# Far-limit mobility: which 1% do you need?

You took the crossing near 156 meV in panel (c) as the point where the far-limit mobility becomes good to 1%. That panel shows the error of the mobility *loss*, $1-\mu/\mu_0$, where $\mu_0\approx256$ cm²/(V s) is the mobility with the Q valleys out of reach. The mobility itself gets there sooner.

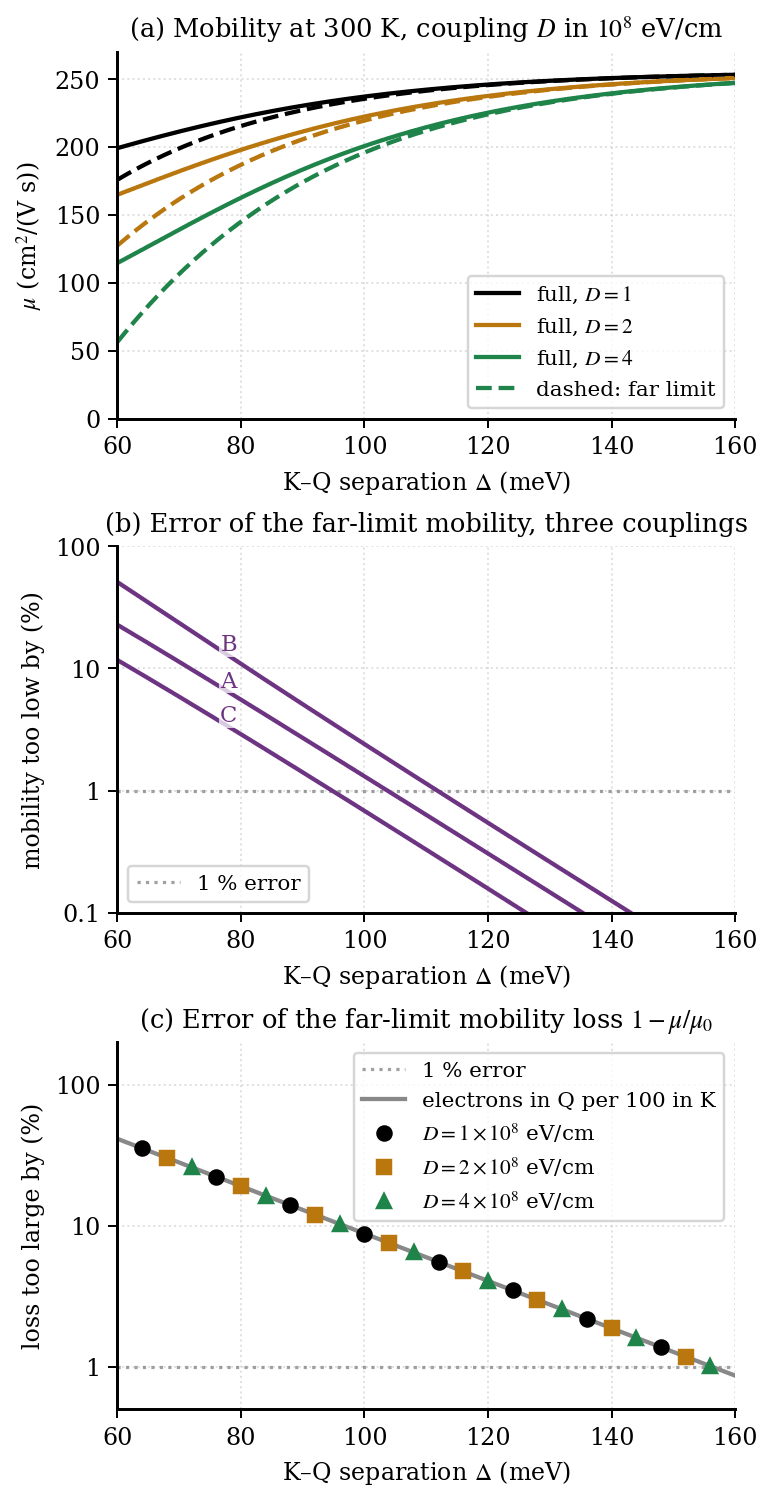

Try $D=4\times10^8$ eV/cm at $\Delta=100$ meV. The solid green curve in (a) is at about 200, so the loss is about 56. Panel (c) says the far limit overstates this by about 9%, or 5 cm²/(V s). That is only 2.5% of the mobility. Find the line in (b) that passes there: its letter belongs to this coupling. Follow it down to 1%.

**Range at 300 K, for the three couplings drawn:**

- Mobility within 1%: $\Delta\gtrsim112$ meV covers all three. The lowest line in (b) shows how much earlier the weakest coupling qualifies.
- Loss within 1%: $\Delta\gtrsim156$ meV, whatever the coupling. The far limit omits the division by $1+b$, with $b$ the number of Q electrons per K electron, so the loss is too large by exactly the fraction $b$.

These limits belong to a two-valley model of MoS₂ with round parameters and low carrier density, not to a real sample.